Appendix A. Nearest-neighbour spacings: the Poisson law and the Wigner surmise

A.1 Definitions and results

Energies are written as term values, in cm⁻¹. A sequence of levels is treated as a stationary random set of points on the energy axis: its statistics are unchanged by a shift of energy, and its mean density ρ is constant. The distance S from a level to the next one above is measured in units of the mean spacing, s = ρS. Every spacing counts once, so averages are taken by starting from a level and not from an arbitrary energy. Let Q(s) be the probability that a spacing exceeds s, and let P(s) = −Q′(s) be the spacing density where this derivative exists. Integration by parts gives

⟨s⟩ = ∫ Q(s) ds = 1,   ⟨s²⟩ = 2 ∫ s Q(s) ds.   (A1)

Integrals without stated limits run from 0 to ∞. For an ensemble of two-level systems the same normalisation is obtained with s = S/⟨S⟩.

A molecular Hamiltonian has no matrix elements between states that differ in a conserved quantum number, such as the total angular momentum or the parity. Its spectrum is therefore a superposition of sequences, one for each set of such numbers. Let there be M sequences, and let sequence i have the density fᵢρ, with Σ fᵢ = 1. Its own spacing law, Qᵢ or Pᵢ, is normalised to unit mean, so an interval of length s in the merged spectrum has the length fᵢs in the units of sequence i. The largest of the shares fᵢ is called f.

Three statements are to be proved. First, uncorrelated levels obey the Poisson law,

P(s) = exp(−s),   var s = 1.   (A2)

Second, the two eigenvalues of a real symmetric two-by-two matrix, with independent Gaussian elements of zero mean and with diagonal variances twice the off-diagonal one, obey

P(s) = (πs/2) exp(−πs²/4),   var s = 4/π − 1 ≈ 0.273.   (A3)

Third, the spacing law of a superposition of independent stationary sequences tends to (A2) as f → 0, provided that the laws of the components are taken from a fixed finite set and that no component has coincident levels.

The first route specifies a probability distribution for the levels or matrix elements and integrates over it. The second specifies what happens in an infinitesimal step and solves the resulting balance equation. Neither uses a result of the other.

A.2 First route: integration over the ensemble

Uncorrelated levels. Place N levels independently and uniformly on a circle of circumference N, so that the mean spacing is 1 and no level lies at an edge. Choose one level. The spacing above it exceeds s if each of the other N − 1 levels avoids an arc of length s, which each does with probability 1 − s/N. Hence

Q(s) = (1 − s/N)^(N−1),   0 ≤ s ≤ N.   (A4)

Inserting this in (A1) gives ⟨s⟩ = 1 and ⟨s²⟩ = 2 − 2/(N + 1), so the variance is (N − 1)/(N + 1). Differentiation gives the density (1 − 1/N)(1 − s/N)^(N−2). As N → ∞ at fixed s, both Q and the density tend to exp(−s), and the variance tends to 1. This proves (A2).

Two coupled levels. Let H₁₁, H₂₂ and H₁₂ = H₂₁ be independent Gaussian variables of zero mean, with variances 2σ², 2σ² and σ². Their joint density is

w(H) = C exp[−(H₁₁² + H₂₂² + 2H₁₂²)/(4σ²)] = C exp[−Tr H²/(4σ²)],   (A5)

where 1/C = 4πσ³√(2π). Introduce coordinates c, S and θ by

H₁₁ = c + (S/2) cos θ,   H₂₂ = c − (S/2) cos θ,   H₁₂ = (S/2) sin θ,   (A6)

with c real, S ≥ 0 and 0 ≤ θ < 2π. The characteristic polynomial is (λ − c)² − S²/4. The eigenvalues are therefore c ± S/2, the coordinate S is their spacing, and Tr H² = 2c² + S²/2.

The volume element follows in two steps. The linear change to c = (H₁₁ + H₂₂)/2, X = H₁₁ − H₂₂ and Y = 2H₁₂ gives dH₁₁ dH₂₂ dH₁₂ = ½ dc dX dY. By (A6), X = S cos θ and Y = S sin θ are Cartesian coordinates in a plane with polar coordinates S and θ. Thus

dH₁₁ dH₂₂ dH₁₂ = (S/2) dc dS dθ.   (A7)

In the new coordinates the weight is C exp[−c²/(2σ²)] exp[−S²/(8σ²)]. The integral over c contributes σ√(2π) and that over θ contributes 2π, which leaves the density of the unscaled spacing,

p(S) = [S/(4σ²)] exp[−S²/(8σ²)].   (A8)

Its first two moments are ⟨S⟩ = σ√(2π) and ⟨S²⟩ = 8σ². Put S = ⟨S⟩s and P(s) = ⟨S⟩p(S). The prefactor becomes πs/2 and the exponent becomes −πs²/4, so σ drops out. The second moment is ⟨s²⟩ = 8σ²/(2πσ²) = 4/π. This proves (A3).

Superposition. Let Gᵢ(x) be the probability that an interval of length x, in the units of sequence i and placed without regard to that sequence, contains none of its levels. The interval is empty if it fits inside one spacing. A spacing of length y > x offers a range y − x of starting points, a shorter spacing offers none, and there is on average one spacing per unit length. Hence Gᵢ is the mean of max(y − x, 0) over the spacings. Integrating by parts and using the unit mean,

Gᵢ(x) = ∫ₓ^∞ Qᵢ(y) dy = 1 − ∫₀ˣ Qᵢ(y) dy.   (A9)

A level chosen from the merged spectrum belongs to sequence j with probability fⱼ. The spacing above it exceeds s if its own sequence has no further level within s and if every other sequence leaves that interval empty. For the other sequences the interval is placed at random, because they are independent of sequence j. The probabilities multiply:

Q(s) = Σⱼ fⱼ Qⱼ(fⱼs) Π(i≠j) Gᵢ(fᵢs).   (A10)

To take the limit, fix s and let η be the largest of the numbers 1 − Qᵢ(fs). Without coincident levels each Qᵢ(x) tends to 1 as x → 0. Since the laws come from a fixed finite set, η → 0 as f → 0. Each Qᵢ is non-increasing, so it lies between 1 − η and 1 for arguments up to fs, and (A9) yields

1 − fᵢs ≤ Gᵢ(fᵢs) ≤ 1 − (1 − η)fᵢs.

Now use exp[−x/(1 − x)] ≤ 1 − x ≤ exp(−x), valid for 0 ≤ x < 1, and note that the shares with i ≠ j add up to a number between 1 − f and 1. For fs < 1 every term of (A10) is then bounded in the same way, and the sum with weights fⱼ satisfies

(1 − η) exp[−s/(1 − fs)] ≤ Q(s) ≤ exp[−(1 − η)(1 − f)s].   (A11)

Both bounds tend to exp(−s) as f → 0. This proves the third statement.

A.3 Second route: balance equations

Uncorrelated levels. Start from a level at the origin and move up in energy. Let r(s) ds be the probability of meeting a level between s and s + ds, given that none has been met since the origin. A spacing exceeds s + ds if it exceeds s and does not end in the added element, so Q(s + ds) = Q(s)[1 − r(s) ds]. The balance equation is Q′ = −rQ with Q(0) = 1, and its solution gives

P(s) = r(s) exp[−∫₀ˢ r(y) dy].   (A12)

On this route, uncorrelated means that the chance of finding a level in an element ds does not depend on the levels below it, and that the chance of finding two is of higher order in ds. The conditional rate then equals the mean density, which is 1 in the present units. Equation (A12) becomes P(s) = exp(−s). Its moments are ⟨sⁿ⟩ = n!, so the variance is 2 − 1 = 1, and (A2) follows.

Two coupled levels. No distribution is now prescribed for H. The real symmetric matrix instead performs a random walk in an auxiliary variable t. In a step of length τ it changes according to

H → (1 − γτ)H + V,   (A13)

where γ > 0 and V is a real symmetric random matrix, independent of H and of all earlier steps. The elements of V are uncorrelated, have zero mean and are bounded by a constant times √τ. Their variances are

⟨V₁₁²⟩ = ⟨V₂₂²⟩ = 2Dτ,   ⟨V₁₂²⟩ = Dτ,   (A14)

with a constant D > 0. The ensemble is defined as the stationary state of this walk in the limit τ → 0.

The two quantities V₁₁ − V₂₂ and V₁₂ + V₂₁ are uncorrelated and have the same variance 4Dτ. A rotation of the basis through an angle φ rotates this pair through 2φ, which preserves both properties. They therefore hold in the eigenbasis of the current H, whose states are labelled + and − and whose eigenvalues differ by S = E₊ − E₋ > 0. Non-degenerate perturbation theory through second order in V gives

δE₊ = −γτE₊ + V₊₊ + V₊₋²/S,
δE₋ = −γτE₋ + V₋₋ − V₊₋²/S,

with remainders of order τ^(3/2) at fixed S. The change of the spacing is the difference,

δS = −γτS + (V₊₊ − V₋₋) + (2/S)V₊₋².   (A15)

The middle term has zero mean but supplies the mean square of δS. The last term pushes the levels apart, whatever the sign of the coupling. To first order in τ,

⟨δS⟩ = (2D/S − γS)τ,   ⟨(δS)²⟩ = 4Dτ.   (A16)

Higher moments of δS are of order τ^(3/2) or smaller, and (A16) involves no variable other than S. In the limit τ → 0 the spacing is therefore a diffusion process, and its density p(S, t) obeys the Fokker–Planck equation

∂p/∂t = −∂K/∂S,   K = (2D/S − γS)p − 2D ∂p/∂S,   (A17)

where K is the probability current.

The boundary at S = 0 is settled by Feller's test. A diffusion with drift a(S) and constant diffusion coefficient 2D does not reach the origin if the integral of its scale density diverges there, the scale density being the exponential of an antiderivative of −a/(2D). Here a = 2D/S − γS, and the scale density is S⁻¹ exp[γS²/(4D)], whose integral diverges logarithmically. The levels thus meet with probability zero, which justifies the use of non-degenerate perturbation theory, and no current passes through the origin.

In a stationary state K is independent of S, so it vanishes everywhere. Equation (A17) reduces to p′/p = 1/S − γS/(2D), whose normalised solution is

p(S) = [γS/(2D)] exp[−γS²/(4D)].   (A18)

The mean is ⟨S⟩ = √(πD/γ). The second moment can be read from the balance itself: by (A16), S² changes on average at the rate 2S(2D/S − γS) + 4D = 8D − 2γS², and stationarity requires ⟨S²⟩ = 4D/γ. Hence ⟨s²⟩ = 4/π. Substituting S = s√(πD/γ) in (A18) gives (πs/2) exp(−πs²/4), which is (A3). The corresponding survival probability is exp(−πs²/4), so the conditional rate of (A12) is r(s) = πs/2. A rate that grows linearly with distance is here a result of the dynamics.

Superposition. Suppose that every component has a spacing density bounded by one constant B. Then Qᵢ(x) ≥ 1 − Bx. Let the level at the origin belong to sequence j, let the interval from 0 to s be empty, and take f small enough that fs < 1 and Bfs < 1. For independent sequences the rates of meeting a level add, and the rate of each is conditioned on its own levels alone.

Sequence j contributes fⱼPⱼ(fⱼs)/Qⱼ(fⱼs), which lies between 0 and Bf/(1 − Bfs).

For any other sequence i the rate is a quotient of two probabilities. The numerator is the probability that it has a level in ds and none between 0 and s. This is fᵢ ds times the probability that the spacing below that level exceeds s, and so lies between (1 − Bfs)fᵢ ds and fᵢ ds. The denominator is the probability that it has no level between 0 and s. The mean number of its levels there is fᵢs, so by Markov's inequality the denominator lies between 1 − fs and 1. The rate of sequence i is consequently between (1 − Bfs)fᵢ and fᵢ/(1 − fs).

Summing all contributions gives bounds on the total rate that do not depend on j:

(1 − f)(1 − Bfs) ≤ r(s) ≤ 1/(1 − fs) + Bf/(1 − Bfs).   (A19)

As f → 0 the rate tends to 1, uniformly on any bounded range of s. By (A12) the spacing density tends to exp(−s), whichever sequence supplies the starting level. This proves the third statement for components with bounded densities.

A.4 What each route assumes

For uncorrelated levels, the first route assumes a joint distribution of all N levels, independent and uniform, and reaches the Poisson law as the limit N → ∞ of (A4). The second assumes an unbounded sequence from the start and imposes a local condition, that the rate of meeting a level has no memory of the levels already passed.

For two coupled levels, the first route assumes the Gaussian weight (A5). The factor S in (A8) comes from the volume element (A7): a degeneracy requires both X = 0 and Y = 0, and the area of a ring around that point is proportional to its radius. The Gaussian tail comes from the weight. The second route assumes no particular distribution for the steps, but it needs their independence, their bound, the variances (A14), a linear restoring term and stationarity. There the factor S comes from the second-order repulsion 2D/S, and the tail comes from the restoring term.

The two ensembles can be identified afterwards. Under (A13) each matrix element becomes an Ornstein–Uhlenbeck process, whose stationary distribution is Gaussian. For H₁₂ the variance satisfies 2γσ² = D, and with σ² = D/(2γ) equations (A8) and (A18) coincide.

Both routes assume a real matrix. This holds in a suitable basis if the Hamiltonian is invariant under a time reversal whose square is +1. If the coupling in (A14) had an independent imaginary part of equal variance, the repulsion in (A16) would double to 4D/S, and the stationary density would be proportional to S² exp[−γS²/(4D)].

Both routes also assume the stated ratio of variances. If the coupling is removed, the spacing is the modulus of the Gaussian variable X, and the density of unit mean is (2/π) exp(−s²/π), with variance π/2 − 1. Two uncoupled Gaussian levels thus show no repulsion, yet they do not obey (A2). Neither route treats more than two coupled levels. Assigning (A3) to neighbouring levels of a long, coupled sequence is an additional premise, and this premise is the Wigner surmise.

For superpositions, both routes assume stationarity, mutual independence and a vanishing largest share. The first needs no spacing density and proves convergence of Q. It covers, for example, M equally spaced ladders of equal density with independent uniform offsets, for which (A10) gives (1 − s/M)^(M−1) when s < M. The second needs bounded densities and in return proves convergence of P itself.

The condition on the shares is distinct from a condition on the number of sequences. Differentiating (A10) at the origin, where Gᵢ′ = −1, gives

P(0) = 1 − Σᵢ fᵢ² [1 − Pᵢ(0)].   (A20)

If all components have Pᵢ(0) = 0, then P(0) ≤ 1 − f². As long as one sequence keeps a finite share, P(0) stays below the Poisson value 1, however many others are added. The exclusion of coincident levels is needed as well, because a zero spacing within a component remains zero after merging.

A.5 The premises in a model spectrum

In a stimulated-emission pumping spectrum recorded from one upper level, each line lies at the difference between the upper term value and that of a final level. The spacings of the lines are then those of the final levels. As a model for such a spectrum of C₂H₂, take a window of width 100 cm⁻¹ near 27000 cm⁻¹, with an assumed constant density of 5 levels per cm⁻¹. The mean spacing is 0.20 cm⁻¹, and the window holds on average 500 levels. Assume that every level gives a resolved line and that the levels form M independent sequences of equal density, each obeying the surmise. Vibrational coupling in the model acts within each sequence and does not connect different ones.

For (A3) the survival probability is q(x) = exp(−πx²/4), and (A9) gives the empty-interval probability g(x) = erfc(½x√π). Equation (A10) becomes

Q(s) = q(s/M) g(s/M)^(M−1).   (A21)

This is minus the derivative of g(s/M)^M with respect to s. Equations (A20) and (A1), the latter after an integration by parts, then give

P(0) = 1 − 1/M,   var s = 2 ∫ g(s/M)^M ds − 1.   (A22)

Call a spacing close if it is smaller than 0.05 cm⁻¹, that is, if s < s₀ = 0.25. The fraction of close spacings is 1 − Q(s₀), and their expected number is this fraction times the mean number of levels. The model gives the following values.

M          P(0)     var s     close fraction     expected number
1          0        0.273     0.048              24.0
2          1/2      0.492     0.135              67.6
4          3/4      0.673     0.178              89.2
8          7/8      0.805     0.200              99.9
Poisson    1        1         0.221              110.6

Uncorrelated levels produce 4.6 times as many close spacings as a single Wigner sequence. Merging two sequences removes 50 per cent of this difference, and merging eight removes 88 per cent, although the levels within every sequence repel according to (A3). An abundance of close spacings therefore does not by itself imply that the vibrational states are uncoupled. It also arises when the levels have not been separated according to their conserved quantum numbers.

The dip at small spacings fills in as more sequences are merged: the density starts at P(0) = 1 − 1/M and approaches the Poisson law exp(−s). The figure shows P(s) = −Q′(s) from (A21) for M = 1, 2, 4 and 8 Wigner sequences of equal density, together with that limit. The area under each curve to the left of the line at s₀ = 0.25 is the close fraction in the table.

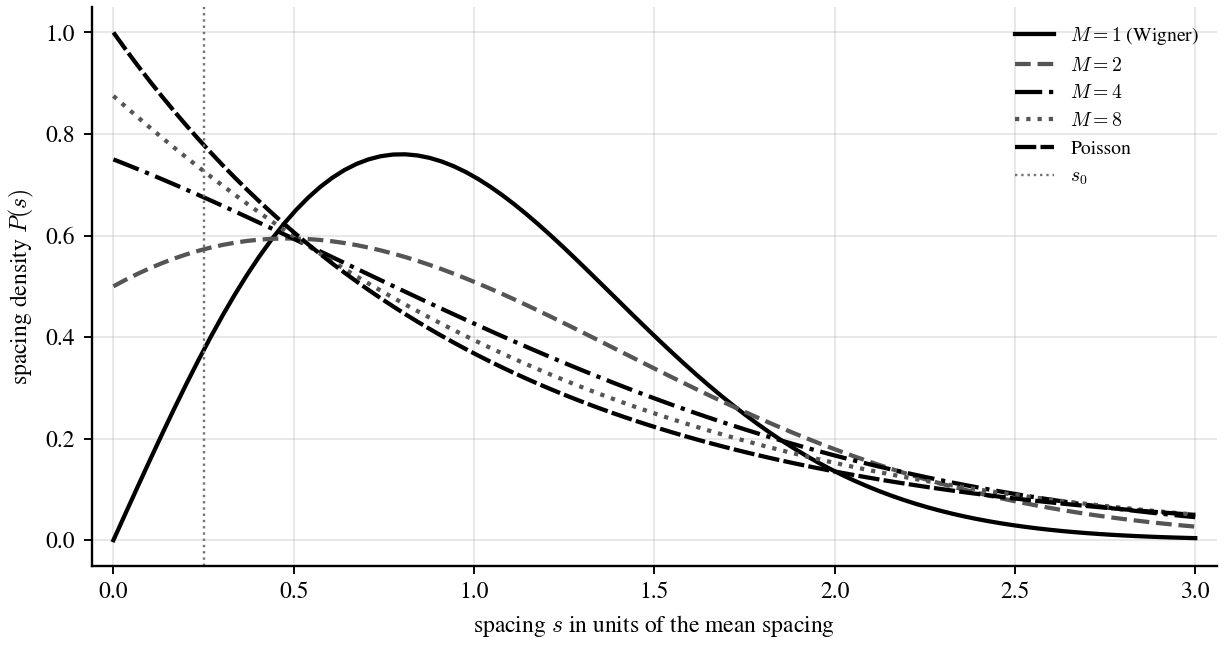

